Closed solution for a fully bleaching film

1. Premises and conventions

Light of vacuum wavelength λ enters a flat film at normal incidence. Depth z is measured from the illuminated surface, z = 0, into the film. The film contains one absorbing species, with number density n(z,t), and this density has the uniform value n₀ before exposure. The derivation uses the following premises.

(a) No light is reflected inside the film or at its lower boundary, so the light is a single forward beam of irradiance I(z,t), in power per area.

(b) The photoproducts and the matrix are transparent at λ. All absorption is due to the remaining absorber, with a constant cross-section σ defined through natural exponentials.

(c) Each absorbed photon converts an absorber molecule with a constant probability φ, the quantum yield. Absorber molecules neither diffuse nor react in the dark, and conversion is not reversed.

(d) The film keeps its thickness, and the irradiance adjusts instantly to the current distribution of absorber.

A layer of thickness dz contains n dz absorbers per area and removes the fraction σn dz of the beam. Therefore

∂I/∂z = −σ n I.

The power absorbed per volume is σnI. Division by the photon energy hc/λ gives the number of photons absorbed per volume and time, and multiplication by φ gives the number of molecules converted:

∂n/∂t = −φ σ n I λ/(hc).

Define the remaining fraction m = n/n₀ and the two constants

A = σ n₀,   C = φ σ λ/(hc).   (1)

A is an inverse length and C is an area per energy. In the Dill description of a resist the absorption coefficient is written Am + B, where B is the part that exposure does not remove. Premise (b) sets B = 0.

Let I₀(t) > 0 be the irradiance just inside the surface. The dose that has entered the film is

E(t) = ∫₀ᵗ I₀(t′) dt′,

and the relative irradiance is J = I/I₀. Since I₀ does not depend on z, it cancels from the first equation. Since dE = I₀ dt, it is absorbed into the dose variable in the second. The problem becomes

∂J/∂z = −A m J,   (2)
∂m/∂E = −C m J,   (3)
J(0,E) = 1,   m(z,0) = 1.   (4)

The time course of the lamp has dropped out: under these premises the state of the film depends on the dose and not on the rate at which it was delivered.

2. Reduction to one ordinary differential equation

Equations (2) and (3) are coupled and nonlinear. They can be decoupled with the optical depth above z,

u(z,E) = A ∫₀ᶻ m(z′,E) dz′.   (5)

Integration of (2) from the surface, where J = 1, gives

J = exp(−u).   (6)

Now differentiate (5) with respect to dose at fixed z. For a continuously differentiable solution the derivative may be taken under the integral, and (3) then gives

∂u/∂E = A ∫₀ᶻ (∂m/∂E) dz′ = −C ∫₀ᶻ A m J dz′.

By (2), the integrand A m J equals −∂J/∂z′. The integral is therefore elementary:

∂u/∂E = C ∫₀ᶻ (∂J/∂z′) dz′ = C [J(z,E) − J(0,E)] = −C (1 − J).

With (6) this becomes an equation for u alone,

∂u/∂E = −C [1 − exp(−u)].   (7)

Depth now enters as a parameter, through the starting value. Before exposure m = 1, so (5) gives u(z,0) = Az.

3. Solution

Set y = exp(u). Then

∂y/∂E = y ∂u/∂E = −C y (1 − 1/y) = −C (y − 1).

This is linear in y − 1, which therefore decays exponentially from its starting value exp(Az) − 1:

y(z,E) = 1 + [exp(Az) − 1] exp(−CE).   (8)

By (6), J = 1/y. Multiplying numerator and denominator by exp(CE) gives

J(z,E) = I/I₀ = exp(CE) / [exp(CE) + exp(Az) − 1].   (9)

The remaining fraction follows from (5), since ∂u/∂z = Am. With u = ln y,

m = (1/A) (∂y/∂z)/y = exp(Az) exp(−CE) / {1 + [exp(Az) − 1] exp(−CE)}.

Multiplication of numerator and denominator by exp(CE), followed by division by exp(Az), yields

m(z,E) = exp(Az) / [exp(CE) + exp(Az) − 1]
= 1 / {1 + exp(−Az) [exp(CE) − 1]}.   (10)

Equations (9) and (10) are the closed solution.

4. Verification

The steps above show that a continuously differentiable solution must have the form (9), (10). Substitution shows that this form does solve the problem. Write D = exp(CE) + exp(Az) − 1, so that J = exp(CE)/D and m = exp(Az)/D. Then

∂J/∂z = −A exp(CE) exp(Az)/D² = −A m J,
∂m/∂E = −C exp(Az) exp(CE)/D² = −C m J.

At z = 0, D = exp(CE) and J = 1. At E = 0, D = exp(Az) and m = 1. All conditions in (2) to (4) are met.

The solution has a symmetry that provides a second check. In the variables ζ = Az and ε = CE, the problem reads ∂J/∂ζ = −mJ and ∂m/∂ε = −mJ, with J = 1 at ζ = 0 and m = 1 at ε = 0. Exchanging ζ with ε and J with m leaves it unchanged. Accordingly, exchanging Az and CE in (9) produces (10).

Two limits connect the result to simpler laws. At the surface, m(0,E) = exp(−CE), which is first-order conversion under constant irradiance. Before bleaching, J(z,0) = exp(−Az), which is the Beer–Lambert law. To first order in CE, (10) gives m = 1 − CE exp(−Az): the first molecules are converted in proportion to the unbleached irradiance at their depth.

5. The bleaching front

For E > 0, define the depth

z_f(E) = (1/A) ln[exp(CE) − 1].   (11)

Then exp(CE) − 1 = exp(Az_f), and (10) becomes

m = 1 / {1 + exp[−A(z − z_f)]}.   (12)

This is a logistic function of z − z_f. Increasing the dose moves it without changing its shape, and the film displays the part with z ≥ 0. The large-dose limit is not needed for the fixed shape; it is needed for a constant speed.

At z = z_f half of the absorber remains. This point lies inside the film, below the surface, when exp(CE) > 2, that is, when E > (ln 2)/C, and for as long as z_f is smaller than the film thickness.

The width follows from (12). The fraction m equals 1/10 where exp[−A(z − z_f)] = 9, and 9/10 where this exponential equals 1/9. The distance between the two depths is

w = 2 ln 9 / A.   (13)

Both depths lie at or below the surface once z_f ≥ (ln 9)/A, which by (11) means exp(CE) ≥ 10. Differentiation of (12) gives ∂m/∂z = A m(1 − m), so the steepest slope is A/4, at the centre of the front. The absorption length 1/A of the unexposed film thus sets the scale of the front.

The speed per unit dose follows from (11):

dz_f/dE = (C/A) exp(CE)/[exp(CE) − 1] = (C/A) / [1 − exp(−CE)].   (14)

It exceeds C/A at every finite dose, decreases as the dose grows, and tends to C/A. The position itself can be written

z_f = CE/A + (1/A) ln[1 − exp(−CE)],

and the second term tends to zero. At large dose the centre therefore approaches the straight line z = CE/A.

The irradiance is tied to the same profile. From (10), 1 − m = [exp(CE) − 1]/D, and comparison with (9) gives

J = (1 − m) / [1 − exp(−CE)].   (15)

As E → ∞ at fixed distance x = z − CE/A from the moving line,

m → 1/[1 + exp(−Ax)],   J → 1/[1 + exp(Ax)].

Far above the front the absorber is gone and the light is unattenuated. Far below it the absorber is intact and the light decays as exp(−Ax).

6. Photon balance and the speed of the front

The limiting speed can also be obtained by counting photons. Integrate ∂u/∂E = −C(1 − J) from zero dose, where u = Az, and use (5) for u:

A ∫₀ᶻ (1 − m) dz′ = C ∫₀ᴱ [1 − J(z,E′)] dE′.   (16)

After division by σ, the left side is the number of molecules per area converted above z. The right side is φ times the number of photons per area absorbed above z. The two agree, as premise (c) requires.

In a film of unlimited depth, (8) gives u − Az → −CE as z → ∞. Hence

A ∫₀^∞ (1 − m) dz = CE.

All the light is eventually absorbed, and the converted material is equivalent to a completely bleached layer of thickness CE/A. An increment dE thickens this equivalent layer by (C/A) dE. From (1),

C/A = φ λ / (n₀ h c).   (17)

The cross-section cancels. The limiting speed is set by how many molecules must be converted per volume and how many are converted per unit of energy. The cross-section does affect the width (13): at fixed n₀, a larger σ gives a narrower front.

7. Transmission of a film of thickness L

With no reflection at the lower boundary, the transmitted fraction is T(E) = J(L,E). Equation (8) gives

1/T − 1 = [exp(AL) − 1] exp(−CE),   (18)

and therefore

ln(1/T − 1) = ln[exp(AL) − 1] − CE.

A plot of the left side against dose is a straight line. Its slope is −C, and its intercept determines A when L is known. Differentiation of (18) gives

dT/dE = C T(1 − T).

The initial slope is C T₀(1 − T₀), with T₀ = exp(−AL). If T₀ < 1/2, the transmission rises most steeply when it reaches 1/2, with slope C/4.

The dose that reduces the remaining fraction at the base of the film to a chosen value m_b, with 0 < m_b < 1, follows from (10). Setting z = L and m = m_b gives exp(CE) − 1 = exp(AL)(1/m_b − 1), hence

E_b = (1/C) ln[1 + exp(AL) (1/m_b − 1)].   (19)

8. What bleaching contributes

Replace premise (b) by the assumption that each photoproduct absorbs with the same cross-section σ as the molecule it came from, while the other premises stand. The total absorption then stays constant, J = exp(−Az), and (3) integrates to

m = exp[−CE exp(−Az)].   (20)

Half of the absorber remains at the depth z = (1/A) ln(CE/ln 2). This depth advances at the rate 1/(AE), which falls toward zero as the dose grows, whereas the speed of the front in the bleaching film tends to the finite value C/A. The dose for a remaining fraction m_b at the base is now

E_n = (1/C) exp(AL) ln(1/m_b).   (21)

In the bleaching film m ≤ 1, so (5) and (6) give J ≥ exp(−Az). Each depth therefore receives at least as much light as in the film with absorbing products.

9. Nonuniform starting profile and successive exposures

The method also covers an initial profile m₀(z) that varies with depth. Equation (7) is unchanged, and the starting value becomes

s(z) = A ∫₀ᶻ m₀(z′) dz′.

The same integration gives exp(u) = 1 + [exp(s) − 1] exp(−CE). Since ds/dz = A m₀, differentiation with respect to z yields

J = 1 / {1 + [exp(s) − 1] exp(−CE)},
m = m₀ / {1 + exp(−s) [exp(CE) − 1]}.   (22)

Let an initially uniform film receive a dose E₁ and later a dose E₂. After the first exposure, (8) gives exp(s) − 1 = [exp(Az) − 1] exp(−CE₁). The second multiplies this by exp(−CE₂). The result contains the sum E₁ + E₂, so the two exposures are equivalent to a single one with the total dose.

10. Numerical illustration: an aryl azide film at 365 nm

Consider a model film in which an aryl azide is the absorber and the photoproducts are transparent at 365 nm. The film is 3000 nm thick and satisfies premises (a) to (d). The assumed parameters are a cross-section σ = 5 × 10⁻¹⁷ cm², an initial azide density n₀ = 5 × 10²⁰ cm⁻³ and a quantum yield φ = 0.5. The results below belong to this model.

Equation (1) gives

A = 25000 cm⁻¹,
C = 45.9 cm²/J.

The absorption length is 1/A = 400 nm, and by (13) the width of the front between m = 1/10 and m = 9/10 is w = 1760 nm. The unexposed film transmits the fraction T₀ = 5.53 × 10⁻⁴.

Equations (9) to (11) give the state of the film at three doses:

E = 0.05 J/cm²: z_f = 876.3 nm, m(0) = 0.101, m(L) = 0.995, T = 0.00547.
E = 0.10 J/cm²: z_f = 1833 nm, m(0) = 0.0101, m(L) = 0.949, T = 0.0519.
E = 0.15 J/cm²: z_f = 2756 nm, m(0) = 0.00102, m(L) = 0.648, T = 0.352.

At the second dose the whole interval from m = 1/10 to m = 9/10 lies within the film. The centre advances by 957.1 nm between the first two doses and by 922.4 nm between the last two. The limiting speed C/A would give 918.7 nm for the same increment of dose. Both advances are larger than this value, and the second is closer to it, in accordance with (14).

The front moves deeper into the film with each dose and keeps its shape, while the film displays a different part of it each time. The curves show the remaining fraction m from (10) against depth z at the three doses, with A = 25000 cm⁻¹ and C = 45.9 cm²/J held fixed. Each curve crosses the horizontal line m = 1/2 at its depth z_f.

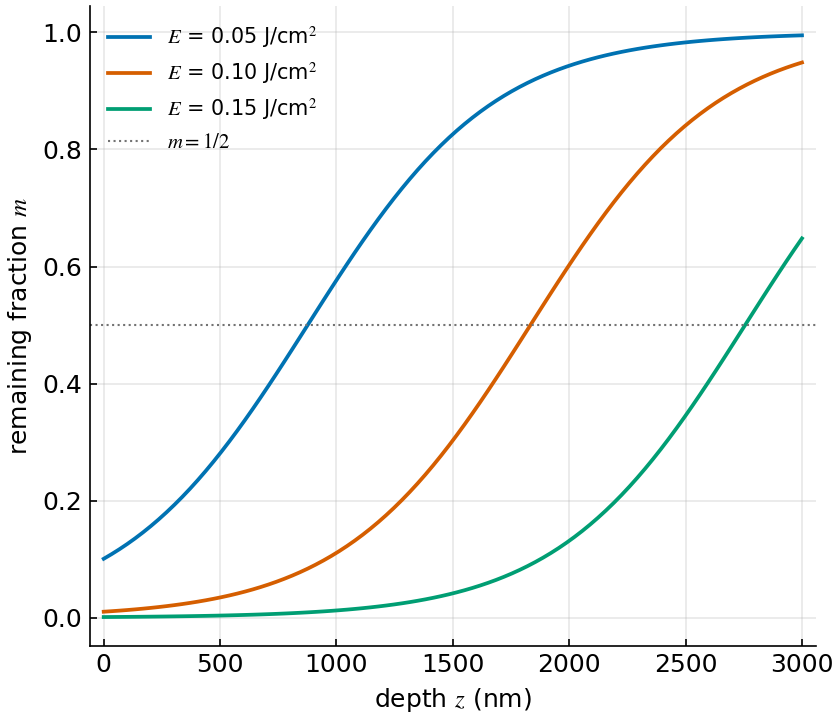

To leave the fraction m_b = 0.1 of the azide at the base, (19) requires a dose E_b = 0.211 J/cm². If the photoproducts absorbed as strongly as the azide, (21) would require E_n = 90.6 J/cm², which is larger by a factor of 429. In this model film, the transparency of the photoproducts accounts for the whole of that difference.